# At what overdrive does a channel open beneath randomly placed charged dots?

## Question

My memory cell has platinum dots at a density of 2.0 × 10¹² cm⁻² inside a 10 nm dielectric stack between the channel and the gate. When the dots hold electrons, each one depletes a patch of the channel beneath it, so the current has to find a way between the patches. How do I get from the field of a single dot to the gate overdrive at which a connected path first appears? And how does that overdrive compare with the threshold shift I would get by smearing the stored charge into a uniform sheet?

## Answer

Let $n_d$ be the dot density and $t$ the thickness of the stack. If a dot lowers the local overdrive at lateral distance $r$ by $V_0e^{-\pi r/t}$, and each point of the channel responds to its nearest dot alone, the channel opens at the overdrive

$$u_c=V_0\,e^{-\pi r_c/t},\qquad r_c=\sqrt{\frac{\eta_c}{\pi n_d}},$$

where $\eta_c$ is the percolation threshold of overlapping discs. The six problems below build this result, show what changes when the contributions of all dots are added, and put in your numbers. They rest on four premises.

1. **Stack.** The channel is the infinite plane $z=0$ and the gate is the plane $z=t$. A dielectric of uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ fills the gap. Units are SI.
2. **Dots.** Each dot is a fixed, unpolarisable point charge $-Nq$ at height $h$, with $0<h<t$ and $q$ the elementary charge. The lateral positions are independent and uniformly distributed, forming a Poisson process of density $n_d$.
3. **Channel.** The overdrive $u$ is the gate voltage minus the threshold voltage of the cell with empty dots. With empty dots and $u>0$, the channel holds an electron charge $-Cu$ per area, where $C=\varepsilon/t$. The charge induced by a dot is calculated with both channel and gate treated as equipotential planes.
4. **Conduction.** A point of the channel is *open* if its local overdrive is positive and *blocked* otherwise. Carriers do not cross blocked regions, either by tunnelling or by thermal activation. The threshold is the overdrive above which the open points contain a connected region of infinite extent.

### Problem 1. The footprint of one dot

*Find the amount $v(r)$ by which one dot lowers the local overdrive at lateral distance $r$.*

**Solution.** By superposition, the dot adds a potential $\phi$ that vanishes on both planes and obeys Poisson's equation,

$$\nabla^2\phi=\frac{Nq}{\varepsilon}\,\delta^{2}(\mathbf r)\,\delta(z-h).$$

The functions $\sin k_mz$ with $k_m=m\pi/t$ and $m=1,2,\dots$ satisfy the boundary conditions. Expand both sides in them:

$$\phi=\sum_m f_m(r)\sin k_mz,\qquad \delta(z-h)=\frac2t\sum_m\sin k_mh\,\sin k_mz .$$

Each coefficient then obeys a two-dimensional equation,

$$(\nabla_{\mathbf r}^2-k_m^2)f_m=\frac{2Nq}{\varepsilon t}\,\sin(k_mh)\,\delta^2(\mathbf r).$$

The modified Bessel function $K_0$ decays at infinity and satisfies $(\nabla_{\mathbf r}^2-k^2)K_0(kr)=-2\pi\delta^2(\mathbf r)$. Therefore

$$\phi(r,z)=-\frac{Nq}{\pi\varepsilon t}\sum_{m=1}^\infty\sin(k_mh)\sin(k_mz)\,K_0(k_mr).$$

The charge per area induced on the channel is $\sigma=-\varepsilon\,\partial\phi/\partial z$ at $z=0$. The total channel charge per area becomes $-Cu+\sigma=-C(u-\sigma/C)$, which defines the local overdrive as $u-v$ with $v=\sigma/C$. Differentiating the series gives, for $r>0$,

$$v(r)=\frac{Nq}{\varepsilon t}\sum_{m=1}^\infty m\,\sin\frac{m\pi h}{t}\;K_0\!\left(\frac{m\pi r}{t}\right).\tag{1}$$

### Problem 2. Range, weight and an exponential profile

*Find the decay length of $v(r)$ and its integral over the channel. Then fix the amplitude of a pure exponential that has the same decay length and the same integral.*

**Solution.** For large argument, $K_0(x)\sim\sqrt{\pi/2x}\,e^{-x}$. The term of order $m$ in (1) thus decays as $e^{-m\pi r/t}$, and the first term dominates as $r/t\to\infty$:

$$v(r)\sim\frac{Nq}{\varepsilon t}\,\sin\frac{\pi h}{t}\,\sqrt{\frac{t}{2r}}\;e^{-\pi r/t}.$$

The decay length is

$$\lambda=\frac t\pi .$$

It is set by the distance between the two conductors. The charge and height of the dot enter the prefactor.

For the integral, use Green's reciprocity theorem. With the channel at unit potential and the gate grounded, the potential at height $h$ is $1-h/t$. A charge $-Nq$ at that height therefore induces a total charge $+Nq(1-h/t)$ on the grounded channel. Dividing by $C$ gives

$$\int v\,d^2r=\frac{Nq\,(t-h)}{\varepsilon}.\tag{2}$$

We now add a fifth premise, the **exponential profile**: the footprint (1) is replaced by

$$w(r)=V_0\,e^{-r/\lambda}=V_0\,e^{-\pi r/t}.\tag{3}$$

Its integral is $\int_0^\infty 2\pi r\,w\,dr=2\pi\lambda^2V_0=2t^2V_0/\pi$. Equating this to (2) makes the model profile displace the same channel charge as the point charge does, and gives

$$V_0=\frac{\pi Nq\,(t-h)}{2\varepsilon t^2}.\tag{4}$$

### Problem 3. The shape of the blocked region

*Add a sixth premise, the **nearest-dot rule**: the local overdrive at a point is $u-w(r_1)$, where $r_1$ is the lateral distance to the nearest dot. Describe the blocked region and find the open fraction of the area.*

**Solution.** For $u\le0$ every point is blocked, and for $u>V_0$ every point is open. In between, a point is blocked when $V_0e^{-r_1/\lambda}\ge u$. Since $w$ decreases with distance, this condition is $r_1\le R(u)$, with

$$R(u)=\lambda\ln\frac{V_0}{u}.\tag{5}$$

The nearest dot lies within $R$ of a point if and only if at least one dot does. The blocked region is therefore the union of discs of radius $R(u)$ centred on the dots. The discs may overlap, and raising the gate voltage shrinks all of them together.

A point is open when the circle of radius $R$ around it contains no dot. Scatter $M$ dots independently over an area $A$. The probability that all of them miss this circle is $(1-\pi R^2/A)^M$. Letting $A$ and $M$ grow at fixed $n_d=M/A$ gives the open fraction

$$f_{\rm open}=e^{-\eta},\qquad \eta=\pi n_dR^2=\frac{n_dt^2}{\pi}\ln^2\frac{V_0}{u}.\tag{6}$$

The number $\eta$ is the mean number of discs that cover a point. It counts overlapping areas more than once, whereas the blocked fraction $1-e^{-\eta}$ counts them once.

### Problem 4. The percolation threshold

*Find the overdrive $u_c$ at which the open region first extends to infinity. What fraction of the channel is open there, and how does $u_c$ depend on the dot density?*

**Solution.** Rescaling all lengths by a common factor does not change which discs touch. Connectivity therefore depends on $n_d$ and $R$ through the dimensionless combination $\eta$.

We use the theorem of continuum percolation for equal discs centred on Poisson points in the infinite plane. There is a single critical value $\eta_c$ for both the covered and the uncovered region, and the following holds with probability one:

- For $\eta>\eta_c$, closed chains of overlapping discs surround every bounded region, so all uncovered regions are finite.
- For $\eta<\eta_c$, all clusters of discs are finite, and the uncovered region has a connected part of infinite extent.

We take the threshold $\eta_c$ = 1.128 as a given constant of this geometry.

The channel thus opens when the shrinking discs pass through the radius $r_c$ at which $\pi n_dr_c^2=\eta_c$. Setting $R(u_c)=r_c$ in (5) and solving for $u_c$ gives

$$\boxed{\,u_c=V_0\,e^{-\pi r_c/t},\qquad r_c=\sqrt{\frac{\eta_c}{\pi n_d}}\,}\tag{7}$$

With empty dots the channel opens at $u=0$, so $u_c$ is also the threshold shift caused by the stored charge. It is convenient to name the exponent:

$$u_c=V_0e^{-a},\qquad a=\frac{r_c}{\lambda}=\sqrt{\frac{\pi\eta_c}{n_dt^2}}.$$

By (6), the open fraction at threshold is $e^{-\eta_c}$ = 0.324, whatever the values of $n_d$, $t$ and $V_0$. Half of the area is open when $\eta=\ln2$, which happens at

$$u_{1/2}=V_0\exp\!\left(-\sqrt{\frac{\pi\ln2}{n_dt^2}}\right).$$

Because $\ln2<\eta_c$, we have $u_{1/2}>u_c$: a connected path appears while most of the channel is still blocked.

The threshold is proportional to the charge per dot, through $V_0$. Its dependence on density follows from $a\propto n_d^{-1/2}$:

$$\frac{d\ln u_c}{d\ln n_d}=\frac a2 .$$

In this model, two arrays with the same stored charge per area can therefore have different thresholds.

### Problem 5. Adding the contributions of all dots

*Drop the nearest-dot rule and let the lowering at a point $\mathbf x$ be the sum $W(\mathbf x)=\sum_i w(|\mathbf x-\mathbf x_i|)$ over all dots. (a) Find the mean of $W$ and compare it with $u_c$. (b) For a point whose nearest dot is at distance $r_c$, compare the mean contribution of the other dots with that of the nearest. (c) Find a lower bound on the threshold $u_\Sigma$ of this additive model.*

**Solution.** (a) An area element $d^2r$ holds on average $n_d\,d^2r$ dots. The mean lowering is thus $n_d$ times the integral (2):

$$\overline W=2\pi n_d\lambda^2V_0=\frac{n_dNq\,(t-h)}{\varepsilon}.\tag{8}$$

A uniform sheet of charge $-n_dNq$ per area at height $h$ lowers the overdrive by this same amount at every point, so (8) is the threshold shift of the smeared charge.

With $\pi n_d\lambda^2=\eta_c/a^2$, equation (8) reads $\overline W=2\eta_cV_0/a^2$, and

$$\frac{u_c}{\overline W}=\frac{a^2e^{-a}}{2\eta_c}.$$

The derivative of $a^2e^{-a}$ is $a(2-a)e^{-a}$, so the ratio is largest at $a=2$. Its value there is $2e^{-2}/\eta_c$ = 0.240. The nearest-dot threshold lies below the sheet value at every density.

(b) In a Poisson process, the numbers of dots in disjoint regions are independent. Knowing that the nearest dot lies at distance $r$ therefore leaves the density outside that circle equal to $n_d$. The other dots contribute on average

$$n_d\int_r^\infty 2\pi s\,V_0e^{-s/\lambda}\,ds=2\pi n_d\lambda\,(r+\lambda)\,V_0e^{-r/\lambda}.$$

Divide by $w(r)$ and set $r=r_c$. The ratio of the other dots' mean contribution to that of the nearest dot is

$$\rho=\frac{2\eta_c\,(1+a)}{a^2}.\tag{9}$$

This ratio decreases as $a$ grows. It equals one at the positive root of $a^2-2\eta_ca-2\eta_c=0$, which is

$$a_1=\eta_c+\sqrt{\eta_c^2+2\eta_c}.$$

The nearest dot thus outweighs the mean of all the others when $a>a_1$, that is, when

$$n_d<n_1=\frac{\pi\eta_c}{a_1^2\,t^2}.\tag{10}$$

(c) Choose any radius $R>r_c$ and draw discs of that radius around the dots. By the theorem of Problem 4, closed chains of overlapping discs surround every bounded region. Joining the centres of successive discs in such a chain gives a closed polygon whose sides have lengths $d\le2R$.

Consider a point on one side, at distance $s$ from one end. Every term of $W$ is positive, so keeping the two dots at the ends of that side gives a lower bound:

$$W\ge V_0\left[e^{-s/\lambda}+e^{-(d-s)/\lambda}\right]=2V_0\,e^{-d/2\lambda}\cosh\frac{s-d/2}{\lambda}\ge2V_0\,e^{-R/\lambda}.$$

For $u<2V_0e^{-R/\lambda}$ the whole polygon is blocked, and no open path can leave its interior. This holds for every $R>r_c$. Letting $R$ decrease to $r_c$ gives

$$u_\Sigma\ge2u_c.\tag{11}$$

The factor 2 arises because a path must pass between two dots, and at the midpoint both lower the overdrive equally. Equation (7) is therefore the threshold under the nearest-dot rule, and twice its value is a lower bound on the threshold of the additive model at any density.

### Problem 6. The platinum dots

*Take $n_d$ = 2.0 × 10¹² cm⁻² and $t$ = 10 nm. As assumed parameters of the model, take a dot height $h$ = 4 nm, a relative permittivity $\varepsilon_r$ = 4 and $N$ = 1 stored electron per dot. (a) Evaluate the nearest-dot threshold. (b) Find how it changes if each dot independently loses its electron with probability 1/2. (c) Compare the fully charged array with the smeared sheet and with the additive model.*

**Solution.** By premise 2 a dot is described by its charge and position, so no material property of platinum enters. The voltages below belong to the model with these assumed parameters.

(a) Equations (4) and (7) give the following values.

| Quantity | Formula | Value |
|---|---|---|
| Decay length $\lambda$ | $t/\pi$ | 3.18 nm |
| Critical radius $r_c$ | $\sqrt{\eta_c/\pi n_d}$ | 4.24 nm |
| Exponent $a$ | $\pi r_c/t$ | 1.33 |
| Ratio $u_c/V_0$ | $e^{-a}$ | 0.264 |
| Amplitude $V_0$ | $\pi Nq(t-h)/2\varepsilon t^2$ | 426 mV |
| Threshold $u_c$ | $V_0e^{-a}$ | 113 mV |

The first four entries follow from $n_d$ and $t$ and are independent of the assumed $h$, $\varepsilon_r$ and $N$. Half of the area is open at the higher overdrive $u_{1/2}$ = 150 mV. At the distance $r_c$, the point-charge series (1) gives a lowering of 129 mV, against the 113 mV of the exponential profile.

(b) Removing points independently from a Poisson process leaves a Poisson process. The dots that remain charged have density $n_d/2$, so $V_0$ is unchanged and $a$ grows by a factor $\sqrt2$. The threshold is multiplied by

$$\exp\!\left[-(\sqrt2-1)\,a\right],$$

which equals 0.576, and falls to 64.9 mV. Half of the charge is gone, but more than half of the nearest-dot threshold shift remains. The sheet value (8) is halved.

(c) For the fully charged array, equation (8) gives $\overline W$ = 543 mV, so $u_c/\overline W$ = 0.207. For this stack, equation (10) gives $n_1$ = 3.92 × 10¹¹ cm⁻², and your density lies above it. Accordingly, by (9), the other dots together contribute on average $\rho$ = 2.97 times as much as a nearest dot at distance $r_c$.

The nearest-dot threshold $u_c$ stays below the sheet value $\overline W$ at every density, reaching at most 0.240 of it, and falls away steeply as the dots become sparse. The plot shows both against $n_d$, together with the lower bound $2u_c$ of the additive model, for $t$ = 10 nm, $h$ = 4 nm, $\varepsilon_r$ = 4 and $N$ = 1. Only to the left of $n_1$ does a nearest dot at distance $r_c$ outweigh the mean of all the others.

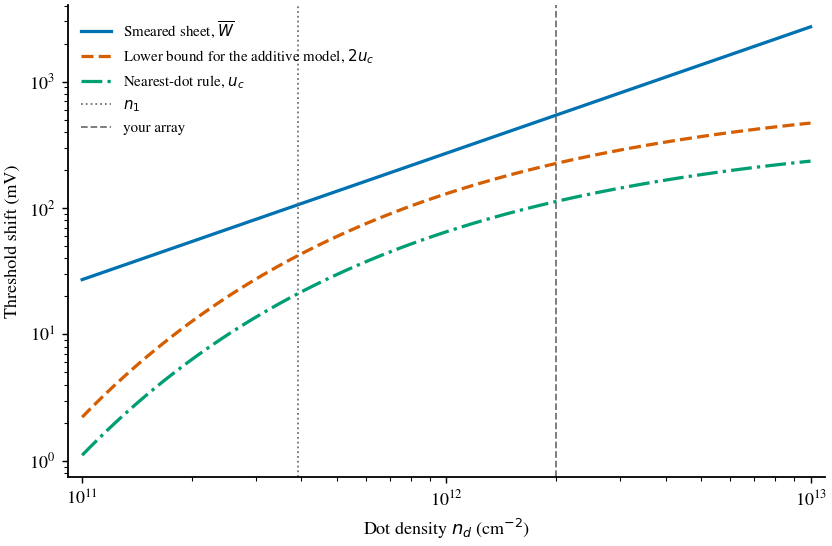

Under the nearest-dot rule, the model cell opens at **$u_c$ = 113 mV**, when the blocked discs have shrunk to a radius of 4.24 nm. With the contributions of all dots added, equation (11) shows that it stays closed up to an overdrive of at least **225 mV**.